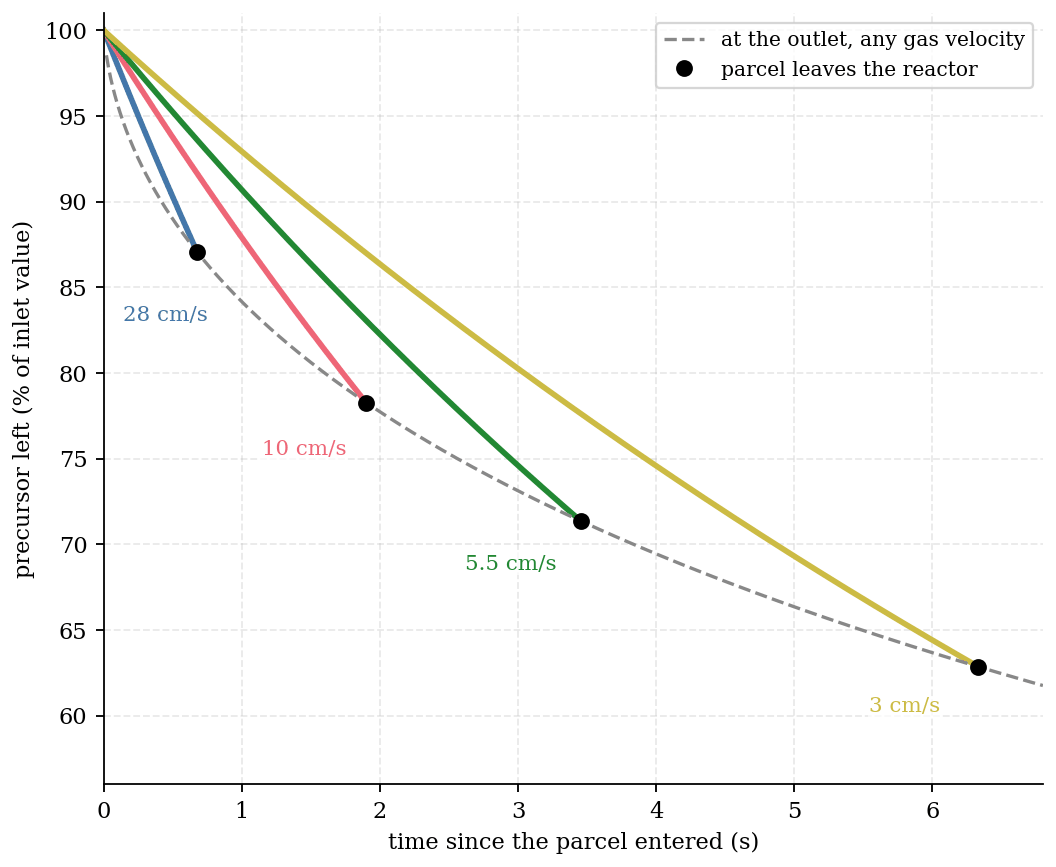

The curves follow parcels of gas through a model of a horizontal, atmospheric-pressure CVD reactor at 750 °C, with inputs close to those for silicon nitride. The model assumes plug flow and first-order loss to the surface.

Cutting the gas velocity from 28 to 3 cm/s lengthens the parcel's stay 9.3-fold, yet the precursor consumed rises only from about 13% to 37%. What chiefly keeps the slow parcel from losing far more?

**A.** Its precursor runs down, so first-order loss slows.

**B.** The surface reaction becomes the bottleneck at low velocity.

**C.** Slower gas has a thicker boundary layer, which lowers the loss rate constant from the inlet onward.

**D.** The boundary layer thickens as the parcel moves downstream, so loss fades late in the passage.

**Answer: C.** Follow the 90% gridline. The blue curve crosses it at about 0.5 s, the yellow at about 1.4 s. Both parcels have covered the same composition range, so their rate constants differ by a factor of nearly 3. Boundary-layer thickness scales as $U^{-1/2}$, where $U$ is the gas velocity, which gives $\sqrt{9.3}\approx3.1$. The actual factor is slightly smaller because the surface reaction adds a resistance in series that does not depend on velocity.

**Why the others fail**

- **A:** Depletion is real but too weak. With the blue curve's rate constant, the slow parcel would leave with $0.87^{9.3}\approx27\%$ of its precursor, not 63%.
- **B:** The surface rate constant depends on temperature, not velocity. Under surface control the solid curves would nearly coincide; instead they fan out from the start.
- **D:** This happens over a real plate, but the model uses one mean thickness per velocity. The yellow curve confirms it: about 79% remains at half the transit time, and $0.79^2\approx0.62$, close to the exit value, as a constant rate constant requires.

The calculation behind this took 0.04 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
